\section*{Office hours: why caesium helps a negative ion escape}

\textbf{Student.} The electron affinity $A$ belongs to the silicon atom, and caesium on the target leaves it unchanged. Why should a lower work function $\Phi$ help Si$^-$ to leave the surface with its electron?

\textbf{Lecturer.} Because the electron can pass into the target, and $\Phi$ decides where on the way out that becomes possible. We need four premises.

\begin{enumerate}
\item The target is a model of metallic silicon. Its electron states run continuously through the Fermi level, states below that level are filled, and states above it are empty. It screens charge as a perfect conductor with its image plane at $z=0$.
\item Caesium forms a laterally uniform dipole layer of vanishing thickness in that plane, with the positive end outwards. It acts through $\Phi$ alone.
\item The particle starts at $z_0>0$ and moves outwards along the normal with constant speed $v$. The ion is a point charge $-e$, and the energy of the neutral atom does not depend on $z$. One orbital without spin degeneracy holds the extra electron.
\item Electron transfer follows Fermi's golden rule, evaluated at the instantaneous energy of the orbital. The coupling gives a level half-width $\Delta(z)=\Delta_0\exp(-\gamma z)$, independent of $\Phi$, with $\Delta_0>0$ and $\gamma>0$.
\end{enumerate}

Energies are measured from the vacuum level just outside the dipole layer, and $e>0$. The Fermi level is then $\varepsilon_F=-\Phi$. For now, take $\Phi>A>0$.

\subsection*{What the caesium layer changes}

\textbf{Student.} If the layer consists of charges, why does its field not act on the departing ion?

\textbf{Lecturer.} Treat the layer as two sheets of charge density $\pm\sigma$ at a small separation $d$, with the positive sheet outside. The field between them is $\sigma/\varepsilon_0$ and points inwards, so the electric potential rises outwards by $\sigma d/\varepsilon_0$. Outside both sheets their fields cancel. Let $N$ be the number of dipoles per area and $p$ the moment of each, so that $\sigma d=Np$. In the limit $d\to0$ at fixed $Np$, the energy of an electron outside falls by $eNp/\varepsilon_0$ relative to the metal:
\begin{equation}
\Phi=\Phi_0-\frac{eNp}{\varepsilon_0},
\end{equation}
where $\Phi_0$ is the work function without caesium. The layer shifts the vacuum level relative to the Fermi level and exerts no force at $z>0$.

\subsection*{The image shift}

\textbf{Student.} The ion still sees its own image. The image charge $+e$ sits at a distance $2z$, so is the interaction energy $-e^2/(8\pi\varepsilon_0 z)$?

\textbf{Lecturer.} That would be the energy of two independent charges. Here the image moves with the ion, and there is no field inside the conductor. The work done against the force gives the energy. At distance $s$ the attraction has magnitude
\begin{equation}
F(s)=\frac{e^2}{4\pi\varepsilon_0(2s)^2}=\frac{e^2}{16\pi\varepsilon_0 s^2}.
\end{equation}
Taking the ion from $z$ to infinity therefore costs
\begin{equation}
\int_z^\infty F(s)\,ds=\frac{e^2}{16\pi\varepsilon_0 z}=\frac{B}{z},
\qquad B=\frac{e^2}{16\pi\varepsilon_0}.
\end{equation}
The energy of the ion at $z$ lies below its value at infinity by $B/z$.

\textbf{Student.} That is the energy of a whole ion. What entitles you to move an electron level by the same amount?

\textbf{Lecturer.} The affinity level is defined as a difference of total energies, that of the ion minus that of the neutral atom. At infinity this difference is $-A$. Near the surface the ion is lowered by $B/z$, while the energy of the neutral atom stays the same by premise 3. Hence
\begin{equation}
\varepsilon_a(z)=-A-\frac{B}{z}.
\end{equation}
The level lies deep near the surface and rises towards $-A$ as the particle leaves.

\subsection*{Where the level crosses}

\textbf{Student.} Then the level must pass the Fermi level somewhere.

\textbf{Lecturer.} Set $\varepsilon_a(z_c)=\varepsilon_F$:
\begin{equation}
A+\frac{B}{z_c}=\Phi
\quad\Longrightarrow\quad
z_c=\frac{B}{\Phi-A}=\frac{e^2}{16\pi\varepsilon_0(\Phi-A)}.
\end{equation}
Since $\varepsilon_a$ increases strictly with $z$, there is one crossing. For $z<z_c$ the level lies below $\varepsilon_F$ and faces filled states. For $z>z_c$ it lies above $\varepsilon_F$ and faces empty states. We take $z_c>z_0$, so that the particle passes through the crossing.

\textbf{Student.} So the ion is in danger outside $z_c$, not inside it?

\textbf{Lecturer.} Yes. Inside, an electron in the orbital finds no empty state at its energy, and an empty orbital can be filled from the metal. Outside, the electron can leave and no filled state at the same energy can replace it.

\subsection*{The rate and its factor of two}

\textbf{Student.} Is the loss rate $\Delta/\hbar$ or $2\Delta/\hbar$? The difference enters an exponent.

\textbf{Lecturer.} It follows from the definition of the width. Let $V_k$ couple the orbital to the metal state $k$ of energy $\varepsilon_k$, and define
\begin{equation}
\Delta=\pi\sum_k |V_k|^2\,\delta(\varepsilon_a-\varepsilon_k).
\end{equation}
The golden-rule rate into empty states is
\begin{equation}
\frac{2\pi}{\hbar}\sum_k |V_k|^2\,\delta(\varepsilon_a-\varepsilon_k)=\frac{2\Delta}{\hbar}.
\end{equation}

\textbf{Student.} And why is this $\Delta$ a half-width?

\textbf{Lecturer.} Hold the atom at a fixed position. A probability that decays at the rate $2\Delta/\hbar$ belongs to an amplitude that decays as $\exp(-\Delta t/\hbar)$. With $x=\varepsilon-\varepsilon_a$, its spectral density is
\begin{equation}
\frac{1}{\pi\hbar}\int_0^\infty e^{-\Delta t/\hbar}\cos\!\left(\frac{xt}{\hbar}\right)dt
=\frac{1}{\pi}\,\frac{\Delta}{x^2+\Delta^2}.
\end{equation}
It falls to half its maximum at $x=\pm\Delta$. Thus $\Delta$ is the half-width at half-maximum, and the full width is $2\Delta$.

\subsection*{Following the occupation outwards}

\textbf{Student.} You still have to show that the orbital is occupied when it reaches $z_c$. What if the atom starts neutral?

\textbf{Lecturer.} Let $n$ be the probability that the orbital is occupied, and let $f$ be the occupation of metal states at energy $\varepsilon_a$. Filling needs an occupied metal state and an empty orbital. Loss needs the reverse. Both have the same squared coupling, so
\begin{equation}
\frac{dn}{dt}=\frac{2\Delta}{\hbar}\left[f(1-n)-(1-f)n\right]
=\frac{2\Delta}{\hbar}(f-n).
\end{equation}
Here $f=1$ for $z<z_c$ and $f=0$ for $z>z_c$. Use $dz=v\,dt$ and define
\begin{equation}
K(z)=\frac{2\Delta(z)}{\hbar\gamma v}=K_0e^{-\gamma z},
\qquad K_0=\frac{2\Delta_0}{\hbar\gamma v}.
\end{equation}
Since $dK/dz=-2\Delta/(\hbar v)$, the rate equation becomes
\begin{equation}
\frac{dn}{dz}=\frac{dK}{dz}\,(n-f).
\end{equation}

Inside the crossing, $f=1$. With $n(z_0)=n_0$ the solution is
\begin{equation}
1-n(z)=(1-n_0)\exp[K(z)-K(z_0)].
\end{equation}
Because $K$ decreases outwards, the probability of an empty orbital shrinks along the path. Write $n_c=n(z_c)$. Outside the crossing, $f=0$ and
\begin{equation}
n(z)=n_c\exp[K(z)-K(z_c)].
\end{equation}
As $z\to\infty$, $K(z)\to0$. The final ion probability is therefore
\begin{equation}
n(\infty)=n_c\,e^{-K(z_c)}
=e^{-K(z_c)}-(1-n_0)e^{-K(z_0)}.
\end{equation}

\textbf{Student.} So there is a memory of the initial charge after all.

\textbf{Lecturer.} There is, in the last term. It vanishes for $n_0=1$. For any $n_0$ between 0 and 1, its ratio to the first term is at most $\exp[K(z_c)-K(z_0)]$. The survival probability is a different quantity, because it refers to an ion that exists at $z_c$. It is the ratio $n(\infty)/n_c$, from which $n_0$ cancels:
\begin{equation}
P=\exp\!\left[-\int_{z_c}^{\infty}\frac{2\Delta(z)}{\hbar v}\,dz\right]
=\exp\!\left[-\frac{2\Delta(z_c)}{\hbar\gamma v}\right].
\end{equation}
Inserting the crossing distance gives
\begin{equation}
P=\exp\!\left\{-\frac{2\Delta_0}{\hbar\gamma v}
\exp\!\left[-\frac{\gamma e^2}{16\pi\varepsilon_0(\Phi-A)}\right]\right\}.
\end{equation}

\subsection*{Lower work function, higher survival}

\textbf{Student.} Moving $z_c$ outwards also means that the ion spends longer near the metal before it crosses. Could that reduce $P$?

\textbf{Lecturer.} The time before the crossing is time under filled states, which cannot accept the electron. The exponent contains the path beyond $z_c$, where the coupling is weaker the farther out it begins. The derivative confirms the sign. From $dz_c/d\Phi=-z_c/(\Phi-A)$,
\begin{equation}
\frac{d\ln P}{d\Phi}=-K(z_c)\,\frac{\gamma z_c}{\Phi-A}<0.
\end{equation}
Lowering $\Phi$ raises $P$. As $\Phi$ approaches $A$ from above, $z_c\to\infty$, $K(z_c)\to0$ and $P\to1$. This is the saturation.

\textbf{Student.} What happens if caesium brings $\Phi$ down to $A$ or below?

\textbf{Lecturer.} Then $\varepsilon_a<\varepsilon_F$ at every finite $z$, and there is no crossing. The solution with $f=1$ holds along the whole path and gives
\begin{equation}
n(\infty)=1-(1-n_0)e^{-K(z_0)}.
\end{equation}
This equals the limit $z_c\to\infty$ of the earlier expression for $n(\infty)$. An ion present at the start survives with probability 1, and a further reduction of $\Phi$ brings no gain.

\textbf{Student.} Could I plot $\ln P$ against $\Phi$ and expect a straight line above $A$?

\textbf{Lecturer.} Put $y=\gamma z_c=\gamma B/(\Phi-A)$ in the derivative:
\begin{equation}
-\frac{d\ln P}{d\Phi}=\frac{K_0}{\gamma B}\,y^2e^{-y}.
\end{equation}
The slope varies with $\Phi$, so the line is curved. Since
\begin{equation}
\frac{d}{dy}\left(y^2e^{-y}\right)=y(2-y)e^{-y},
\end{equation}
the slope is steepest at $y=2$, which means
\begin{equation}
\Phi_s=A+\frac{\gamma B}{2},
\end{equation}
provided that $2/\gamma>z_0$, so that this crossing lies on the path.

\textbf{Student.} And where does saturation begin?

\textbf{Lecturer.} Choose a definite mark, $P=1/e_{\mathrm N}$, where $e_{\mathrm N}$ is the base of natural logarithms. It requires $K(z_c)=1$, hence $\gamma z_c=\ln K_0$ and
\begin{equation}
\Phi_1=A+\frac{\gamma B}{\ln K_0}.
\end{equation}
The corresponding crossing lies beyond $z_0$ if $K(z_0)>1$. A faster ion has a smaller $K_0$. As long as $K_0>1$, this raises $\Phi_1$, so the mark is reached with less lowering of the work function.

\subsection*{Does the image force spoil the constant speed?}

\textbf{Student.} You used the image force to shift the level, then let the ion move at constant speed. That looks inconsistent.

\textbf{Lecturer.} We can bound the effect. Let $v$ now be the speed at infinity, let $M$ be the mass of the ion, and let the image force be the sole force on it. Energy conservation gives
\begin{equation}
\frac{M v(z)^2}{2}=\frac{Mv^2}{2}+\frac{B}{z}.
\end{equation}
For $z\geq z_c$, the last term is at most $B/z_c=\Phi-A$. The speed beyond the crossing therefore lies between $v$ and
\begin{equation}
v_c=\sqrt{v^2+\frac{2(\Phi-A)}{M}}.
\end{equation}
Replace the constant speed in the survival integral by $v(z)$ and call the result $P_{\mathrm{im}}$. The bounds on the speed give
\begin{equation}
e^{-K(z_c)}\leq P_{\mathrm{im}}\leq e^{-K(z_c)v/v_c},
\end{equation}
where $K$ is still calculated with $v$. The constant-speed formula with the escape speed is thus a lower bound for the slowed ion.

\subsection*{Si$^-$ from caesiated metallic silicon}

\textbf{Student.} Now give me numbers for silicon.

\textbf{Lecturer.} For the surface without caesium, take the compiled work function of polycrystalline silicon, $\Phi_0=$ 4.82 eV (Tran 2019). The other parameters define the model: an assumed affinity $A=$ 1.4 eV, an assumed half-width prefactor $\Delta_0=$ 2 eV, an assumed decay constant $\gamma=$ 10 nm$^{-1}$ and an assumed starting distance $z_0=$ 0.05 nm. The ion has a mass of 28 amu and leaves along the normal with a kinetic energy of 20 eV. Its speed is
\begin{equation}
v=\sqrt{\frac{2E}{M}},
\end{equation}
where $E$ is that kinetic energy. This gives $v=$ 11.7 km/s and $K_0=$ 51.8. The image constant is $B=$ 0.360 eV\,nm.

Let caesium lower the work function by the assumed amounts in the first column. The formulas for $z_c$, $K(z_c)$ and $P$ then give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$\Phi_0-\Phi$ (eV) & $\Phi$ (eV) & $z_c$ (nm) & $K(z_c)$ & $P$\\
\hline
0 & 4.82 & 0.105 & 18.1 & 1.43 × 10⁻⁸\\
1 & 3.82 & 0.149 & 11.7 & 8.34 × 10⁻⁶\\
2 & 2.82 & 0.254 & 4.10 & 0.0165\\
3 & 1.82 & 0.857 & 0.00981 & 0.990\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} Does the initial charge matter in any of these rows?

\textbf{Lecturer.} The memory term is at most $e^{-K(z_0)}$. Relative to the smallest $P$ in the table, that of the first row, this is 1.6 × 10⁻⁶. In the other rows the ratio is smaller, because $P$ is larger.

\textbf{Student.} And the slowing by the image force?

\textbf{Lecturer.} For a lowering of 2 eV, the bounds on $P_{\mathrm{im}}$ are 0.0165 and 0.0190. Integration with the varying speed gives 0.0184, which lies between them.

\textbf{Student.} So where on the work-function scale does caesium do its work?

\textbf{Lecturer.} In this model, $\ln P$ changes most steeply at $\Phi_s=$ 3.20 eV, and $P$ reaches $1/e_{\mathrm N}$ at $\Phi_1=$ 2.31 eV. Between the first and last rows the crossing moves from 0.105 nm to 0.857 nm, and the survival probability grows by a factor of 6.95 × 10⁷. In the last row the remaining distance from saturation is $1-P=$ 0.0098.

The survival probability $P$ is plotted on a logarithmic scale against the work function $\Phi$, for a kinetic energy of 20 eV and with $A=$ 1.4 eV, $\Delta_0=$ 2 eV and $\gamma=$ 10 nm$^{-1}$ held fixed. Read from right to left, as caesium lowers $\Phi$, the curve climbs most steeply at $\Phi_s$ and flattens towards $P=1$ below $\Phi_1$.

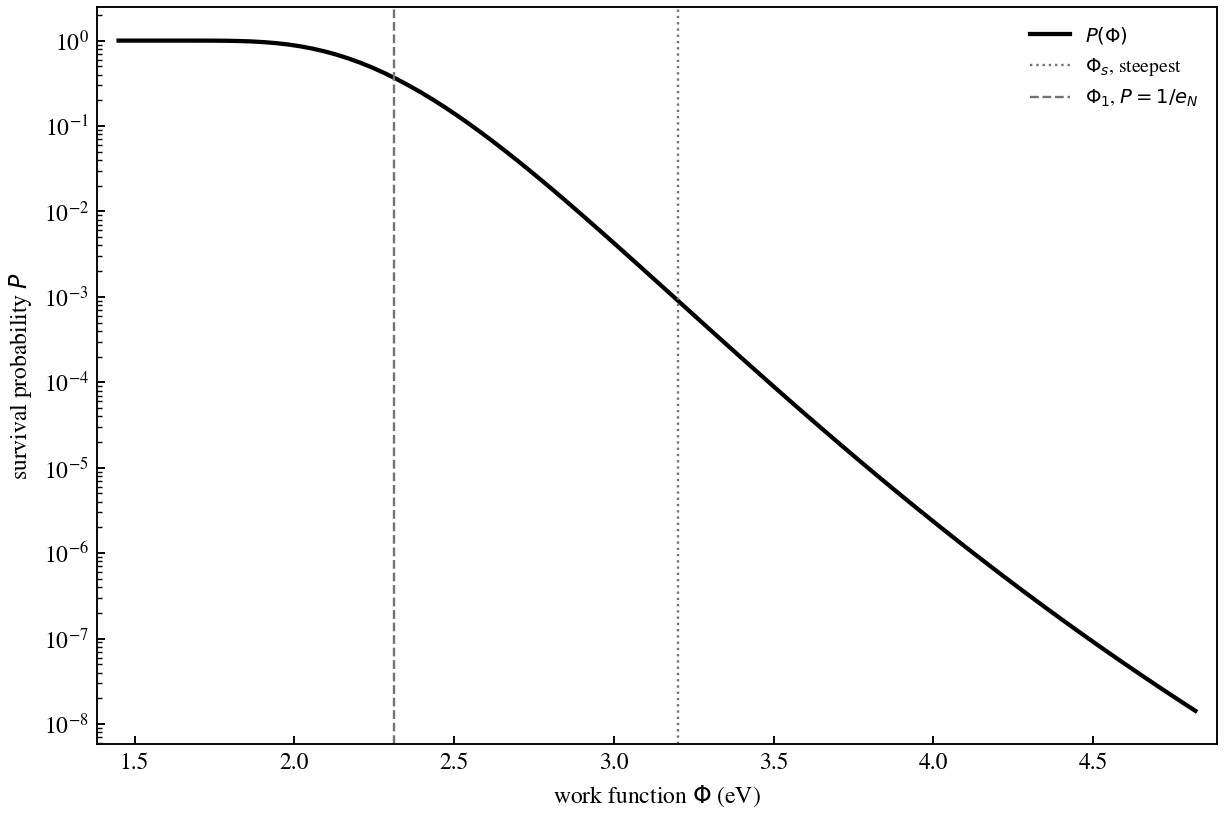

